# Relative displacement of a piston micromirror on a vibrating bench

I want the steady-state motion of a suspended mirror plate relative to its chip frame when the frame is shaken harmonically. The plate translates along its own normal, so one coordinate describes it.

## Premises and conventions

1. The plate is rigid, has mass $m$, and moves along the $x$ axis. The suspension has no mass and exerts a linear restoring force with stiffness $k>0$.
2. The damping force is $-c$ times the velocity of the plate relative to the frame, with $c>0$. The gas that damps the plate is taken to move with the frame.
3. Chip, package and bench form one rigid body that translates along $x$ without rotating. Its displacement $y(t)$ in an inertial frame is prescribed, so the plate does not react back on it.
4. Gravity acts on the plate with a constant component $F_g$ along $x$. No other external force acts on the plate.
5. The base acceleration is $\ddot y=a\cos\omega t$ with $a>0$ and $\omega>0$. I choose the inertial frame and its origin so that $y$ has no uniform drift and no constant part.

All amplitudes are peak values, not root-mean-square values. Complex amplitudes multiply $e^{+i\omega t}$, and the physical quantity is the real part.

## Equation of motion in the frame coordinate

With the frame at rest, the suspension is stretched by a constant $s_0$ that balances gravity:

$$k s_0=F_g .$$

I measure the relative displacement $z$ from this loaded rest position. The stretch is then $s_0+z$. The inertial position of the plate is $y+z$ plus a constant, so its inertial acceleration is $\ddot y+\ddot z$. Newton's second law reads

$$m(\ddot y+\ddot z)=F_g-k(s_0+z)-c\dot z .$$

The static balance removes $F_g$ and $ks_0$. Moving the base acceleration to the right gives

$$m\ddot z+c\dot z+kz=-m\ddot y .$$

The base motion therefore enters as an inertial force $-m\ddot y$ on the plate. I divide by $m$ and define

$$\omega_0=\sqrt{\frac{k}{m}},\qquad Q=\frac{m\omega_0}{c}=\frac{\sqrt{km}}{c},$$

so that $c/m=\omega_0/Q$ and

$$\ddot z+\frac{\omega_0}{Q}\dot z+\omega_0^2z=-a\cos\omega t. \tag{1}$$

## Why the starting conditions drop out

Two solutions of (1) with different starting conditions differ by a solution of the homogeneous equation. Its exponents $s$ satisfy

$$s^2+\frac{\omega_0}{Q}s+\omega_0^2=0 .$$

The two roots have the sum $-\omega_0/Q<0$ and the product $\omega_0^2>0$. If they form a complex pair, each has the real part $-\omega_0/(2Q)$. If they are real, the product gives them equal signs and the sum makes both negative. A double root adds a term proportional to $t\,e^{st}$, which also decays for $s<0$. Every difference between solutions thus dies out, and all solutions approach the same periodic motion. That motion is what I compute.

## The complex amplitude

I set $z(t)=\mathrm{Re}\,(Ze^{i\omega t})$. Each time derivative brings down a factor $i\omega$. Equation (1) is linear with real coefficients, so it is satisfied if

$$\left(\omega_0^2-\omega^2+i\frac{\omega_0\omega}{Q}\right)Z=-a .$$

I name the bracket $D=A+iB$, with

$$A=\omega_0^2-\omega^2,\qquad B=\frac{\omega_0\omega}{Q}.$$

Since $B>0$, $D$ cannot vanish and the division is allowed:

$$Z=-\frac{a}{D}.$$

Taking the modulus gives the relative amplitude

$$\boxed{|Z|=\frac{a}{\sqrt{(\omega_0^2-\omega^2)^2+(\omega_0\omega/Q)^2}}} \tag{2}$$

For the time dependence I multiply numerator and denominator by the conjugate $A-iB$ and take the real part:

$$z(t)=-\frac{a}{A^2+B^2}\left(A\cos\omega t+B\sin\omega t\right). \tag{3}$$

With $A=|D|\cos\varphi$, $B=|D|\sin\varphi$ and $0<\varphi<\pi$, this is $z(t)=-|Z|\cos(\omega t-\varphi)$. The minus sign says that for small $\varphi$ the plate lags behind an accelerating frame: when the frame accelerates towards $+x$, the plate is displaced towards $-x$ relative to it.

## Check by power balance

I multiply (1) by $\dot z$ and average over one period. The terms $\ddot z\dot z$ and $\omega_0^2z\dot z$ are time derivatives of $\dot z^2/2$ and $\omega_0^2z^2/2$. These functions are periodic, so the averages of their derivatives vanish. What remains is

$$\frac{\omega_0}{Q}\langle\dot z^2\rangle=-a\langle\dot z\cos\omega t\rangle .$$

On the left, $\langle\dot z^2\rangle=\omega^2|Z|^2/2$. On the right, I differentiate (3):

$$\dot z=\frac{a\omega}{A^2+B^2}\left(A\sin\omega t-B\cos\omega t\right).$$

The average of $\sin\omega t\cos\omega t$ is zero and that of $\cos^2\omega t$ is $1/2$. The right side becomes

$$\frac{a^2\omega B}{2(A^2+B^2)}=\frac{\omega B}{2}|Z|^2=\frac{\omega_0}{Q}\,\frac{\omega^2|Z|^2}{2},$$

which equals the left side. The power delivered by the inertial force is the power lost in the damper, and the sign of the quadrature term in (3) is confirmed.

## Well below resonance

I introduce the frequency ratio $r=\omega/\omega_0$ and factor $\omega_0^2$ out of the root in (2):

$$|Z|=\frac{a}{\omega_0^2}\,G(r),\qquad G(r)=\frac{1}{\sqrt{(1-r^2)^2+r^2/Q^2}}. \tag{4}$$

At fixed $Q$, $G\to1$ as $r\to0$, hence

$$|Z|\to\frac{a}{\omega_0^2}. \tag{5}$$

To use (5) at a finite frequency I need a bound. Let $S=1/G=|1-r^2+ir/Q|$. The triangle inequality gives

$$|S-1|\le\left|-r^2+i\frac rQ\right|\le r^2+\frac rQ\equiv\epsilon .$$

For $\epsilon<1$ this implies $S\ge1-\epsilon>0$, and therefore

$$|G-1|=\frac{|S-1|}{S}\le\frac{\epsilon}{1-\epsilon}. \tag{6}$$

So two conditions make (5) accurate: $r\ll1$ and $r\ll Q$. For a strongly damped plate the second does not follow from the first. If I let $r\to0$ while holding $r/Q=\beta$ fixed, (4) gives

$$G\to\frac{1}{\sqrt{1+\beta^2}},$$

which is less than one for every $\beta>0$. A low frequency ratio by itself is therefore not sufficient for (5).

The sign of the correction follows from the expansion

$$G=1+\left(1-\frac{1}{2Q^2}\right)r^2+O(r^4)$$

at fixed $Q$. For $Q>1/\sqrt2$, the amplitude rises above $a/\omega_0^2$ as the frequency increases from zero.

## What happened to the mass

Neither (2) nor (5) contains $m$ explicitly. The reason is that the driving force is itself proportional to the mass. In terms of the mechanical constants, (2) is

$$|Z|=\frac{ma}{\sqrt{(k-m\omega^2)^2+(c\omega)^2}},$$

and its low-frequency limit is $ma/k$. Replacing $k$ by $m\omega_0^2$ cancels the mass.

The independence therefore holds between plates that share the same $\omega_0$ and, for the full formula (2), the same $Q$. It does not hold when mass is added to a given suspension. At fixed $k$, doubling $m$ doubles the low-frequency displacement $ma/k$, because it halves $\omega_0^2$. To keep $\omega_0$ while doubling $m$, I must double $k$ as well; to keep $Q$ too, I must double $c$.

## At and near resonance

At $r=1$ the first term under the root in (4) vanishes and $G=Q$, so

$$|Z|_{\omega=\omega_0}=\frac{Qa}{\omega_0^2}. \tag{7}$$

For the maximum at fixed acceleration amplitude, I write $u=r^2$ and minimise

$$H(u)=(1-u)^2+\frac{u}{Q^2},\qquad H'(u)=2(u-1)+\frac1{Q^2}.$$

The second derivative is $2>0$. For $Q>1/\sqrt2$ the minimum lies at the positive value

$$u_p=1-\frac{1}{2Q^2},\qquad H(u_p)=\frac{1}{4Q^4}+\frac1{Q^2}-\frac{1}{2Q^4}=\frac1{Q^2}\left(1-\frac1{4Q^2}\right).$$

The peak is thus

$$r_p=\sqrt{1-\frac{1}{2Q^2}},\qquad G_{\max}=\frac{Q}{\sqrt{1-1/(4Q^2)}} .$$

For $Q\le1/\sqrt2$, $H'(u)>0$ for all $u>0$. Then $G$ falls steadily from one and there is no peak at a positive frequency.

The relative amplitude $G=|Z|\omega_0^2/a$ is plotted against the frequency ratio $r$, with $Q$ held fixed along each curve. The two curves with the larger $Q$ rise above the low-frequency value to a peak, while the other two fall steadily. The most strongly damped plate drops well below that value while $r$ is still small, so (5) fails there long before resonance.

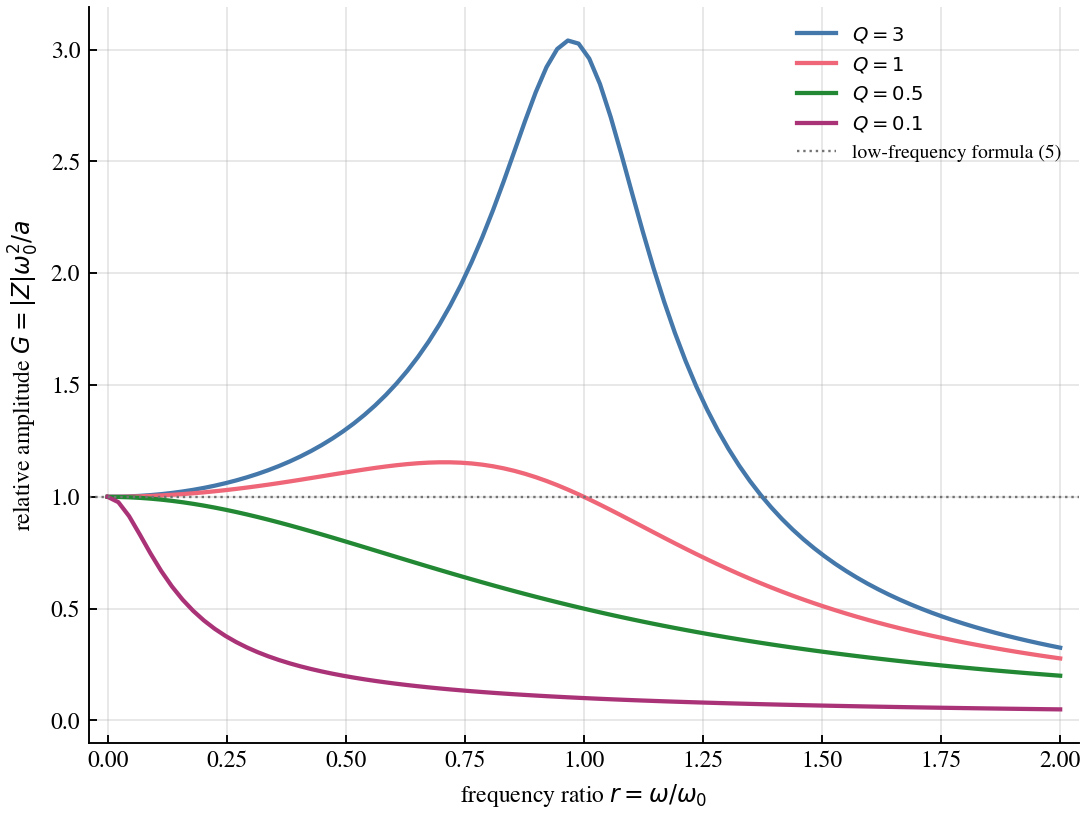

## Given base displacement instead of acceleration

Two integrations of premise 5 give $y=-(a/\omega^2)\cos\omega t$. The base displacement amplitude is $Y=a/\omega^2$, and (4) becomes

$$\frac{|Z|}{Y}=r^2G(r)=\frac{r^2}{\sqrt{(1-r^2)^2+r^2/Q^2}}. \tag{8}$$

At low frequency this tends to zero as $r^2$: the plate follows the frame. For $r\to\infty$ at fixed $Q$ the ratio tends to one. To see what this means, I use the complex base amplitude $\hat Y=-a/\omega^2$. The inertial amplitude of the plate is

$$\hat Y+Z=\hat Y\left(1+\frac{\omega^2}{D}\right)=\hat Y\,\frac{\omega_0^2+i\omega_0\omega/Q}{D}.$$

The numerator grows as $\omega$ and $|D|$ grows as $\omega^2$, so the quotient tends to zero. The plate stays at rest in inertial space while the frame moves around it, and the relative amplitude equals the base amplitude.

## Numerical illustration: a mirror on an optical bench

I take a model piston micromirror with the resonance frequency $f_0=\omega_0/2\pi$ = 1000 Hz. The bench vibrates along the mirror normal at 100 Hz with an acceleration amplitude of 0.1 m/s². I assume a quality factor of 20 and a plate mass of 2 × 10⁻⁸ kg.

The frequency ratio is $r$ = 0.100. The low-frequency formula (5) gives

$a/\omega_0^2$ = 2.53 nm,

and the full formula (2) gives

$|Z|$ = 2.559 nm.

The full amplitude is larger by 1.01 percent. The bound (6) allows a deviation of at most 1.52 percent, so the two results are consistent.

The bench itself moves with an amplitude $Y=a/\omega^2$ = 253 nm. The mirror follows most of this motion, and the fraction that appears as relative displacement is $|Z|/Y$ = 0.0101, in agreement with (8).

The assumed mass serves to show the cancellation. It requires a stiffness $k=m\omega_0^2$ = 0.790 N/m, and the inertial force amplitude is $ma$ = 2 nN. Their quotient is again 2.53 nm. A plate of twice the mass with the same resonance frequency has twice the stiffness and twice the inertial force, so the quotient is unchanged.

If the bench vibrated with the same acceleration amplitude at the resonance frequency, (7) would give 50.7 nm for this model mirror.